\section*{Thickness ripple under a hot-wire array: what happens if\ldots}

Parallel tungsten wires hang midway between two facing substrates and coat both with amorphous silicon. The pitch is $a=40$~mm, the distance from the wire plane to each substrate is $h=30$~mm, and the mean film thickness after a fixed time is $300$~nm. The starting pressure is $0.01$~Pa. One condition is then changed at a time:
\begin{enumerate}
\item both substrates move away, to $h=35$~mm;
\item the pitch grows to $50$~mm;
\item every second wire goes dark;
\item $h$ and $a$ both grow by the factor $1.5$;
\item the pressure rises to $1$~Pa.
\end{enumerate}
The emission per wire and the deposition time stay fixed. In which direction, and by how much, do the ripple and the mean thickness change?

\subsection*{Model and ripple formula}

The wires are infinitely many, infinitely long lines that cast no shadow. Each working wire releases $Q$ silicon atoms per unit length and time, evenly around its axis and along its length. Every atom sticks where it first lands, and the film has uniform density, so thickness is proportional to the arriving flux $F$. The ripple is defined as
\begin{equation}
C=\frac{F_{\max}-F_{\min}}{F_{\max}+F_{\min}} .
\end{equation}

In changes 1 to 4 the atoms fly without collisions. Conservation of atoms gives the radial flux density $Q/(2\pi r)$ at distance $r$ from a wire. At lateral distance $x$ the substrate receives the normal component, a fraction $h/r$ of it:
\begin{equation}
F_1(x)=\frac{Q}{2\pi}\,\frac{h}{h^2+x^2}.
\end{equation}
The sum over wires at $x=na$ has period $a$, so it is a Fourier series. Its coefficients follow from the integral, evaluated with the residue at $x=ih$,
\begin{equation}
\int_{-\infty}^{\infty}\frac{h}{\pi(h^2+x^2)}\,e^{2\pi i m x/a}\,dx=e^{-mH},\qquad H=\frac{2\pi h}{a},\quad m\ge 0 .
\end{equation}
With $\varphi=2\pi x/a$, the series is geometric and sums to
\begin{equation}
F=\frac{Q}{2a}\Bigl[1+2\sum_{m=1}^{\infty}e^{-mH}\cos m\varphi\Bigr]
=\frac{Q}{2a}\,\frac{\sinh H}{\cosh H-\cos\varphi}.
\end{equation}
The flux is largest below a wire, where $\cos\varphi=1$, and smallest midway between wires, where $\cos\varphi=-1$. Inserting both values gives
\begin{equation}
C=\frac{1}{\cosh(2\pi h/a)},\qquad
\frac{F_{\max}-F_{\min}}{2\bar F}=\frac{1}{\sinh(2\pi h/a)},\qquad \bar F=\frac{Q}{2a}.
\end{equation}
At the start $H=4.71$ and $C=1.80\,\%$.

For quick estimates, write $C=2e^{-H}/(1+e^{-2H})$. When $H$ changes to $H'$, dropping the terms $e^{-2H}$ and $e^{-2H'}$ beside 1 gives
\begin{equation}
\frac{C'}{C}\approx e^{-(H'-H)} .
\end{equation}

\subsection*{Change 1: more distance}

\textbf{Reasoning.} Each harmonic fades exponentially with $h$, so the ripple falls. The estimate gives a factor of $0.456$. The mean stays put, because $\bar F$ does not contain $h$: each wire still sends half its atoms to each substrate.

\textbf{Calculation.} The full formula gives $C=0.819\,\%$, a factor of $0.456$.

\subsection*{Change 2: wider pitch}

\textbf{Reasoning.} A longer period fades more slowly with distance, so the ripple rises, by an estimated factor of $2.57$. Fewer wires per unit width lower the mean in proportion to $1/a$.

\textbf{Calculation.} The ripple becomes $C=4.61\,\%$, a factor of $2.57$. The mean thickness falls to $240$~nm.

\subsection*{Change 3: every second wire dark}

\textbf{Reasoning.} The working wires form an array of pitch $2a$. This halves $H$ and the mean, and the ripple rises by an estimated factor $e^{H/2}=10.6$.

\textbf{Calculation.} The identity $\cosh H=2\cosh^2(H/2)-1$ expresses the new ripple through the old one:
\begin{equation}
C'=\sqrt{\frac{2C}{1+C}} .
\end{equation}
This gives $C'=18.8\,\%$, a factor of $10.5$.

\subsection*{Change 4: everything larger}

\textbf{Reasoning.} The ripple depends on $h$ and $a$ through their ratio, so it does not change. The mean falls as $1/a$.

\textbf{Calculation.} The ripple remains $1.80\,\%$, while the mean thickness becomes $200$~nm.

\subsection*{Change 5: higher pressure}

\textbf{Reasoning.} First check the free-flight premise. For gas molecules at rest with number density $p/(k_BT)$ and collision cross-section $\sigma$, the mean free path is
\begin{equation}
\lambda=\frac{k_BT}{\sigma p}.
\end{equation}
With an assumed gas temperature of $500$~K and an assumed $\sigma=0.6$~nm$^2$, $\lambda$ drops from $1150$~mm to $11.5$~mm. The probability $e^{-h/\lambda}$ of a collision-free vertical flight drops from $0.974$ to $0.0737$. The free-flight formula therefore loses its premise.

Consider the opposite limit, $\lambda/h\to0$, in which atoms diffuse between two absorbing plates a distance $2h$ apart. The ripple rises, because the calculation below gives the first harmonic the factor $1/\cosh H$, which is larger than the free-flight factor $e^{-H}$. By symmetry each substrate still receives half the atoms, so the mean is unchanged.

\textbf{Calculation.} Let $D$ be the diffusion coefficient, $z$ the height above the lower substrate and $k=2\pi m/a$. The array emits $(Q/a)[1+2\sum_m\cos m\varphi]$ per unit area, half of it downward. Below the wires, the density amplitude $n_m$ satisfies
\begin{equation}
n_m''=k^2n_m,\qquad n_m(0)=0,\qquad D\,n_m'(h)=\frac{Q}{a}.
\end{equation}
Its solution is $n_m=Q\sinh(kz)/[aDk\cosh(kh)]$. The flux $D\,n_m'(0)$ then gives
\begin{equation}
F_{\mathrm d}=\frac{Q}{2a}\Bigl[1+2\sum_{m=1}^{\infty}\frac{\cos m\varphi}{\cosh mH}\Bigr].
\end{equation}
Since $|\sin m\varphi|\le m|\sin\varphi|$, the first harmonic fixes the sign of the slope if $\sum_{m\ge2}m^2/\cosh mH<1/\cosh H$. This holds here, so the extremes again lie below and midway between wires:
\begin{equation}
C_{\mathrm d}=\frac{2\sum_{m\ \mathrm{odd}}1/\cosh mH}{1+2\sum_{m\ \mathrm{even}}1/\cosh mH},\qquad m\ge1 .
\end{equation}
The leading term is $2/\cosh H$, twice the free-flight ripple. The full sums give $C_{\mathrm d}=3.59\,\%$, a factor of $2.00$. This is the diffusion-limit prediction; at $1$~Pa the model has the finite ratio $\lambda/h=0.384$, for which neither limit fixes the ripple.

Free flight and the diffusion limit are compared by their ripples $C$ and $C_{\mathrm d}$, plotted against $h/a$, the only parameter on which either depends. Both ripples fall steeply as $h/a$ grows, and the diffusion limit stays above free flight throughout. The points on the free-flight curve are changes 3, 2 and 1 from left to right; the vertical line at $h/a=0.75$ meets that curve at the ripple of the start and of change 4, and the upper curve at the diffusion limit of change 5.

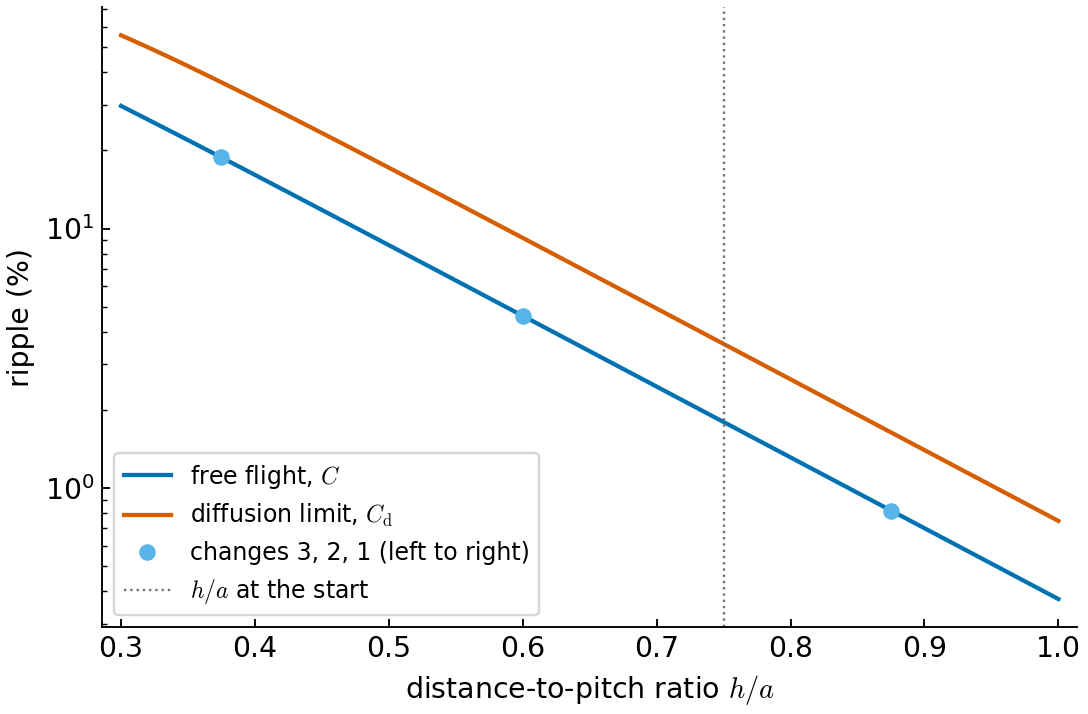

\subsection*{The answers side by side}

The last column is half the peak-to-valley thickness difference.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & Ripple (\%) & Mean (nm) & Half difference (nm)\\
\hline
Start & $1.80$ & $300$ & $5.39$\\
1: more distance & $0.819$ & $300$ & $2.46$\\
2: wider pitch & $4.61$ & $240$ & $11.1$\\
3: every second wire dark & $18.8$ & $150$ & $28.7$\\
4: everything larger & $1.80$ & $200$ & $3.59$\\
5: diffusion limit & $3.59$ & $300$ & $10.8$\\
\hline
\end{tabular}
\end{center}